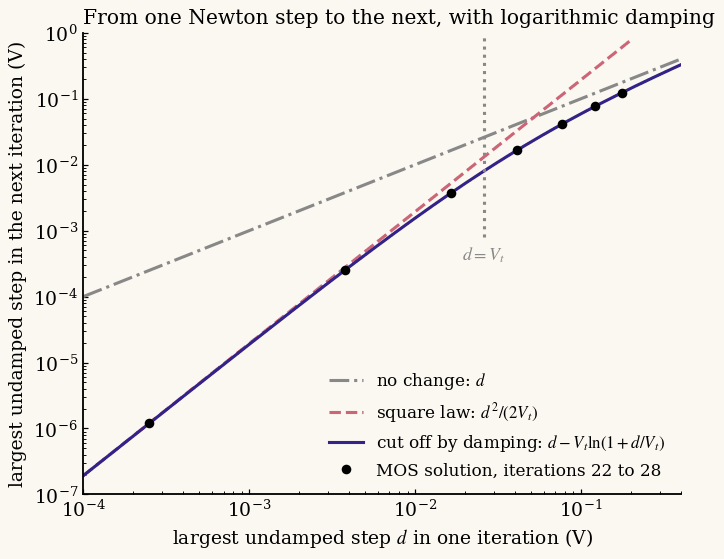

A computer is looking for the electric potential inside a model transistor structure: a metal gate, an insulator and a silicon-like semiconductor. It guesses, calculates a correction, applies it and repeats. The figure asks how large the next correction will be, given the size $d$ of the present one.

Start with the grey line. There, the next correction is as large as the last, so nothing is gained. Progress means lying below it.

Now the dotted line. It marks the thermal voltage $V_t$, about 0.026 V at 300 K. Changing the potential by this much can multiply the number of mobile charges by $e \approx 2.7$, so large corrections are risky. The program therefore applies only $V_t\ln(1+d/V_t)$ of each one. For $d = 0.18$ V, that is about 0.05 V.

The blue curve shows what this caution holds back: $d$ minus the part applied. The black points, taken from late rounds of the calculation, follow it closely. So the full corrections were nearly right, and almost all the work left for each round is what the previous round withheld.

Follow the points from the upper right. Each point's height becomes the next point's horizontal position. The first moves are short, then the points spread out and plunge.

The red dashed line explains the plunge. For small $d$, the logarithm holds back only about $d^2/(2V_t)$. Move one factor of ten to the left, and the line falls by two. A correction ten times smaller leaves a remainder a hundred times smaller.

You can use this to predict a round that isn't drawn. Read the height of the lowest point, square it and divide by $2V_t \approx 0.052$ V. The result is a few times $10^{-11}$ V, and the calculation did indeed arrive there.

Such squaring is the hallmark of Newton's method, the recipe behind these corrections, and usually reflects the curvature of the equations. Here its pace is set by the curvature of the logarithm: the brake releases itself as the answer comes near.

Time and hardware: the calculation behind this took 0.82 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
